**de Launay angular forces in fcc copper as a hidden stress**

**1. Result and conventions**

Nearest-neighbour model of an fcc crystal: cubic edge a, one atom per primitive cell, cell volume Ω = a³/4. The 12 neighbours sit at (a/2)(±1, ±1, 0), (a/2)(±1, 0, ±1), (a/2)(0, ±1, ±1). Bond length R = a/√2.

Each bond has a radial constant A (relative displacement along the bond) and an angular constant B (relative displacement across the bond, the same in both transverse directions). Claim:

C12 − C44 = −8B/a.

If the bond comes from a pair potential φ(r), then B = φ′(R)/R, and

C12 − C44 = 2P, with P = −4B/a.

P is the external pressure needed to hold the crystal at edge a.

Conventions:
- P > 0 is compression. Tensile stress is positive, so the isotropic stress is −P.
- φ′ > 0 means that the bond pulls its ends together.
- Under pressure, the C's are the coefficients of the small-amplitude elastic wave equation, with the density ρ and lengths of the compressed state. Section 3 shows that they are also the second-order coefficients of energy plus P times volume.
- Shear strain γ means ε_xy = ε_yx = γ/2.

**2. Route I: long waves and a force count**

*Step 1. Bond matrix.* The force on the atom at the origin is Σ K(R)(u_R − u_0), summed over its neighbours. With n the unit vector along the bond,

K_ij = A n_i n_j + B(δ_ij − n_i n_j).

For the bond along (1, 1, 0), n = (1, 1, 0)/√2. The distinct elements are

1XX = (A + B)/2, 1XY = (A − B)/2, 1ZZ = B.

The other bonds follow by cubic symmetry. For the bond (s, t, 0) with s, t = ±1, the xy element is st·1XY.

*Step 2. Dynamical matrix.* For u_R = u exp(iq·R − iωt), the equation of motion is Mω²u = D(q)u with

D(q) = Σ K(R)[1 − cos(q·R)].

Write c_i = cos(q_i a/2) and s_i = sin(q_i a/2). Summing over the 12 bonds:

D_xx = 4·1XX·(2 − c_x c_y − c_x c_z) + 4·1ZZ·(1 − c_y c_z)

D_xy = 4·1XY·s_x s_y

The remaining elements follow by permuting the axes.

*Step 3. Long-wave limit.* Expand to second order in q and divide by Ω; since ρ = M/Ω, the left side becomes ρω²u:

D_xx/Ω → (4/a)·1XX·q_x² + (2/a)(1XX + 1ZZ)(q_y² + q_z²)

D_xy/Ω → (4/a)·1XY·q_x q_y

*Step 4. Comparison with elasticity.* In a cubic medium

ρω²u_x = [C11 q_x² + C44(q_y² + q_z²)]u_x + (C12 + C44)(q_x q_y u_y + q_x q_z u_z).

Matching coefficients:

aC11 = 4·1XX

aC44 = 2(1XX + 1ZZ)

a(C12 + C44) = 4·1XY

*Step 5. Insert A and B.*

C11 = 2(A + B)/a

C44 = (A + 3B)/a

C12 = 2(A − B)/a − (A + 3B)/a = (A − 5B)/a

Hence C12 − C44 = −8B/a. No potential has been used so far.

*Step 6. Meaning of B.* Let the bond energy be φ(r), with r the distance between the atoms. Its second derivatives with respect to the relative position are

∂²φ/∂r_i∂r_j = φ″ n_i n_j + (φ′/r)(δ_ij − n_i n_j).

At r = R this is the bond matrix of step 1, with A = φ″(R) and B = φ′(R)/R. The angular constant is the bond tension divided by the bond length.

*Step 7. Pressure by counting bonds.* Cut the crystal by a plane between two adjacent (001) layers.
- A layer has 2 atoms per area a².
- Each atom has 4 bonds to the next layer. No nearest-neighbour bond reaches further.
- Each bond pulls with force φ′, whose component normal to the plane is φ′/√2.

The normal stress is therefore

(2/a²)·4·φ′/√2 = 8φ′/(√2 a²).

With φ′ = BR = Ba/√2 this equals 4B/a. An external pressure P = −4B/a balances it, so −8B/a = 2P. ∎

The forces on an interior atom cancel in pairs at ±R for any value of φ′. Interior equilibrium therefore places no condition on B; balance at the boundary does.

**3. Route II: energy as a function of strain**

Steps 1 to 4 use no force constants. The range of the potential stays open until step 5.

*Step 1. Energy through squared lengths.* Deform the crystal homogeneously, X → FX. Define η = (FᵀF − 1)/2. A bond vector X with length R_X then has the new squared length

r² = R_X² + 2 Σ X_i η_ij X_j.

Write φ(r) = ψ(r²). The energy per atom is E = ½ Σ ψ(r²), summed over all neighbours within range. A rigid rotation has FᵀF = 1, hence η = 0 and unchanged energy.

*Step 2. Derivatives at η = 0.*

T_ij = (1/Ω) ∂E/∂η_ij = (1/Ω) Σ ψ′ X_i X_j

Ĉ_ijkl = (1/Ω) ∂²E/∂η_ij∂η_kl = (2/Ω) Σ ψ″ X_i X_j X_k X_l

The second expression is unchanged by any permutation of its four indices. So Ĉ_xxyy = Ĉ_xyxy, that is, Ĉ12 = Ĉ44. This Cauchy relation for the Ĉ's holds at any pressure.

*Step 3. Add the work of the external pressure.* The function to expand is, per reference volume,

h(F) = E(F)/Ω + P det F.

Take F = 1 + ε with ε symmetric. Then η = ε + ε²/2, and to second order

det F = 1 + tr ε + ½[(tr ε)² − tr ε²].

By cubic symmetry T_ij is proportional to δ_ij. Equilibrium requires the first-order part of h to vanish, so T_ij = −Pδ_ij. The second-order part of h is

½ Σ Ĉ_ijkl ε_ij ε_kl − ½P tr ε² + ½P[(tr ε)² − tr ε²]
= ½ Σ Ĉ_ijkl ε_ij ε_kl + P[½(tr ε)² − tr ε²].

*Step 4. Read off the constants.*
- Extensions e₁ and e₂ along x and y: the P bracket is ½(e₁ + e₂)² − e₁² − e₂². Its cross term is e₁e₂, and its e₁² term is −½e₁².
- Shear γ: tr ε = 0 and tr ε² = γ²/2, so the P term is −½Pγ².

Therefore

C11 = Ĉ11 − P, C12 = Ĉ12 + P, C44 = Ĉ44 − P.

With Ĉ12 = Ĉ44,

C12 − C44 = 2P.

These are the constants of the wave equation. h is unchanged by rotation and stationary at F = 1, so its second-order part depends on the displacement gradient through the symmetric strain alone. That is the form of ordinary cubic elasticity with the C's above. A uniform pressure does work on the boundary and adds no force inside.

*Step 5. Nearest neighbours.* Now let φ reach the first shell alone. The energy per atom is E = 6φ(a/√2), and

P = −(dE/da)/(dΩ/da) = −(6φ′/√2)/(3a²/4) = −8φ′/(√2 a²).

Setting φ′ = BR = Ba/√2 gives P = −4B/a and C12 − C44 = −8B/a. ∎

*Cross-check of the separate constants.* Differentiating φ(r) = ψ(r²) twice gives ψ″ = (φ″ − φ′/R)/(4R²) = (A − B)/(2a²). The lattice sums are Σ x²y² = a⁴/4 and Σ x⁴ = a⁴/2. So

Ĉ12 = Ĉ44 = (A − B)/a, Ĉ11 = 2(A − B)/a.

Adding the P terms with P = −4B/a returns C12 = (A − 5B)/a, C44 = (A + 3B)/a and C11 = 2(A + B)/a, as in Route I.

**4. Why the bare model fails under rotation**

The bare model keeps the quadratic bond energy

½[A(n·Δu)² + B(|Δu|² − (n·Δu)²)]

and nothing else: no first-order term φ′ n·Δu and no external pressure.

*Rigid rotation.* Rotate by a small angle θ about z, so that Δu = θ(−y, x, 0). This is perpendicular to the bond, and B alone responds. With Σ(x² + y²) = 4a² over the 12 bonds, and half of each bond energy assigned to each atom, the energy density is

w_rot = (4/a³)·½·½Bθ²·4a² = 4Bθ²/a = −Pθ².

It should be zero. It vanishes if and only if B = 0.

*What restores invariance.* A finite rotation gives X·Δu = −(1 − cos θ)(x² + y²). The omitted first-order term then contributes

(4/a³)·½B·[−(1 − cos θ)]·4a² = −8B(1 − cos θ)/a → −4Bθ²/a.

This cancels w_rot at second order. The pressure work P det F does not change under rotation. The complete stressed crystal is therefore invariant; the truncated one is not.

*Two answers from one model.* Apply a static, rotation-free strain to the bare energy. The second-order coefficients are

C12(static) = (A − B)/a, C44(static) = (A + B)/a,

with difference −2B/a. The long waves gave −8B/a. The shear constants show the origin. A transverse wave with u_x varying along y has displacement gradient γ, which is a shear γ together with a rotation of magnitude γ/2. The rotation contributes 4B(γ/2)²/a = ½(2B/a)γ², and this changes C44 from (A + B)/a to (A + 3B)/a. For B ≠ 0 the bare model has no single set of elastic constants.

*Unbalanced stress.* With external pressure P = −4B/a, the pair-potential crystal is in equilibrium and C12 − C44 = 2P is a proper elastic relation. With no external pressure, boundary balance demands φ′(R) = 0 in the nearest-neighbour model. Then B = 0 and C12 = C44. A nonzero B fitted to a crystal free of pressure, if read as φ′(R)/R of a pair potential, thus stands for a stress that nothing balances.

**5. Copper**

Compiled room-temperature values (listed by Blaschke): C11 = 168.3 GPa, C12 = 121.2 GPa, C44 = 75.7 GPa. The external pressure is assumed to be zero. No value of a is needed, because the equations contain just A/a and B/a.

Fit to C12 and C44:

| Quantity | Formula | Value (GPa) |
|---|---|---|
| Cauchy discrepancy | C12 − C44 | 45.5 |
| B/a | −(C12 − C44)/8 | −5.69 |
| A/a | C44 − 3B/a | 92.8 |
| Hidden pressure P | −4B/a | 22.8 |
| C11 predicted | 2(A + B)/a | 174 |

B is negative: read as a pair potential, each bond pushes its ends apart, and the model crystal needs a compressive pressure P to hold its size. That pressure is 0.166 of the bulk modulus (C11 + 2C12)/3 formed from the compiled values.

Eliminating A and B from the three long-wave equations gives 2C11 = C12 + 3C44. The predicted C11 exceeds the compiled one by 3.48 percent. This agreement tests the long-wave fit; it does not remove the stress that B implies when read as φ′(R)/R.

The elastic constants C11, C12 and C44 from the long-wave equations are plotted against P = −4B/a, with A/a held at the fitted 92.8 GPa. The lines for C12 and C44 cross at P = 0, and away from it their difference C12 − C44 is 2P. The compiled copper values are placed at the fitted P = 22.8 GPa, where C12 and C44 lie on their lines by construction and C11 lies slightly below its line.

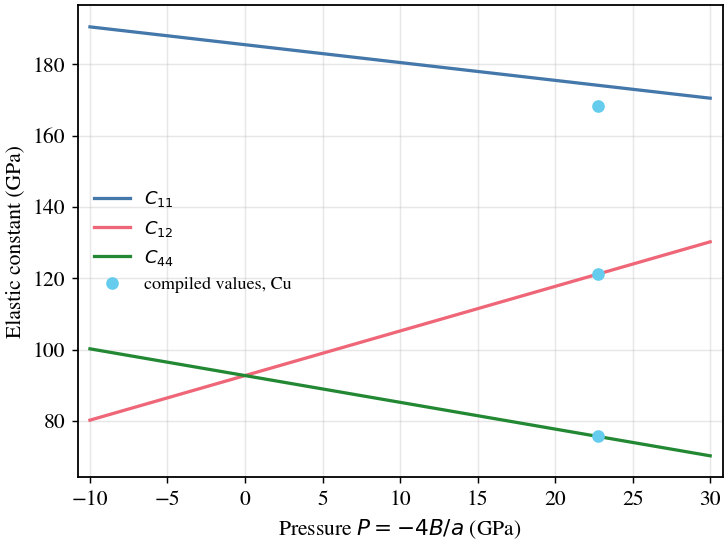

Rotate the bare model by θ = 0.01 rad. Its energy density changes by −Pθ² = −2.27 MPa (the same number in MJ/m³). The bare energy falls when the crystal is merely turned.

The value of P belongs to the model. It is not a pressure inside copper. By Route II, a static cubic lattice with one atom per cell, bound by pair potentials alone and free of external pressure, has C12 = C44. The compiled values violate this equality, so they cannot be the elastic constants of such a lattice.

**6. What each route assumes**

*Both routes*
- Classical atoms at rest on an fcc lattice, without thermal or zero-point motion.
- For the identification with 2P: energy made of pair potentials that depend on distance alone, and isotropic external pressure.

*Route I*
- Forces between nearest neighbours alone, with equal angular constants in both transverse directions.
- Small displacements and wavelengths long compared with a.
- Elastic constants read from the wave equation.
- No potential for −8B/a. The potential enters in steps 6 and 7, where B becomes a bond tension and the tension becomes a pressure.

*Route II*
- A pair potential from the start, twice differentiable at the neighbour distances.
- Homogeneous strain, with every atom a centre of inversion, so that no internal displacement accompanies the strain.
- Equilibrium under the external pressure P.
- Any range of φ for which the lattice sums converge, as far as C12 − C44 = 2P. Nearest-neighbour range enters in step 5, where P becomes −4B/a.